# Ground-doublet mixing from the ends of the g curves

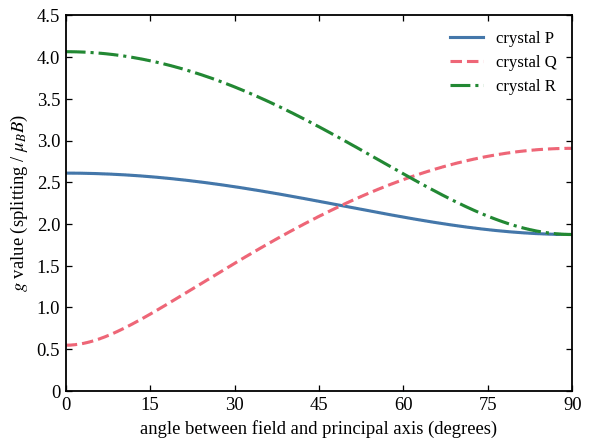

Fresh curves for three model crystals: an ion with $J=9/2$ at a hexagonal site, one multiplet only, weak field. Blue and green start far apart at 0°, yet run into the same point at 90°. What do these two ground doublets share?

The sixfold crystal field mixes $|7/2\rangle$ with $|-5/2\rangle$ in one state of the doublet; its partner has all signs reversed. Let $w$ be the weight of $|7/2\rangle$. That is the hidden number.

Along the axis, the two components pull in opposite directions:

$$g_\parallel = 2g_J\left|\tfrac72 w-\tfrac52(1-w)\right| = 2g_J\left|6w-\tfrac52\right|$$

Across the axis, the field links the two partners, and each link needs one amplitude of each kind:

$$g_\perp = 8g_J\sqrt{w(1-w)}$$

Here $g_J=8/11$ is the Landé factor.

The second formula doesn't change when $w$ and $1-w$ trade places. So a common end at 90° allows two cases: equal weights or exchanged weights. Equal weights would make the curves coincide at 0° as well. They don't, so the weights must be exchanged.

Quick test, using only green's start, about 4.05:

$$\left|6w-\tfrac52\right| = \frac{4.05}{16/11}\approx 2.78 \quad\Rightarrow\quad w\approx 0.88$$

(The other sign would make $w$ negative.)

Blue should then have $w\approx0.12$. Its predicted start is

$$\tfrac{16}{11}\,(2.5-6\times0.12)\approx 2.6,$$

and the meeting point should lie at

$$\tfrac{64}{11}\sqrt{0.88\times0.12}\approx 1.9.$$

Checked blue against the left axis, then the shared end against the right edge. Both hold.

So green's doublet is mostly $\pm7/2$ and blue's mostly $\pm5/2$, with the same degree of mixing. A field at exactly 90° measures how strongly the components are mixed; tilting it towards the axis reveals which one dominates.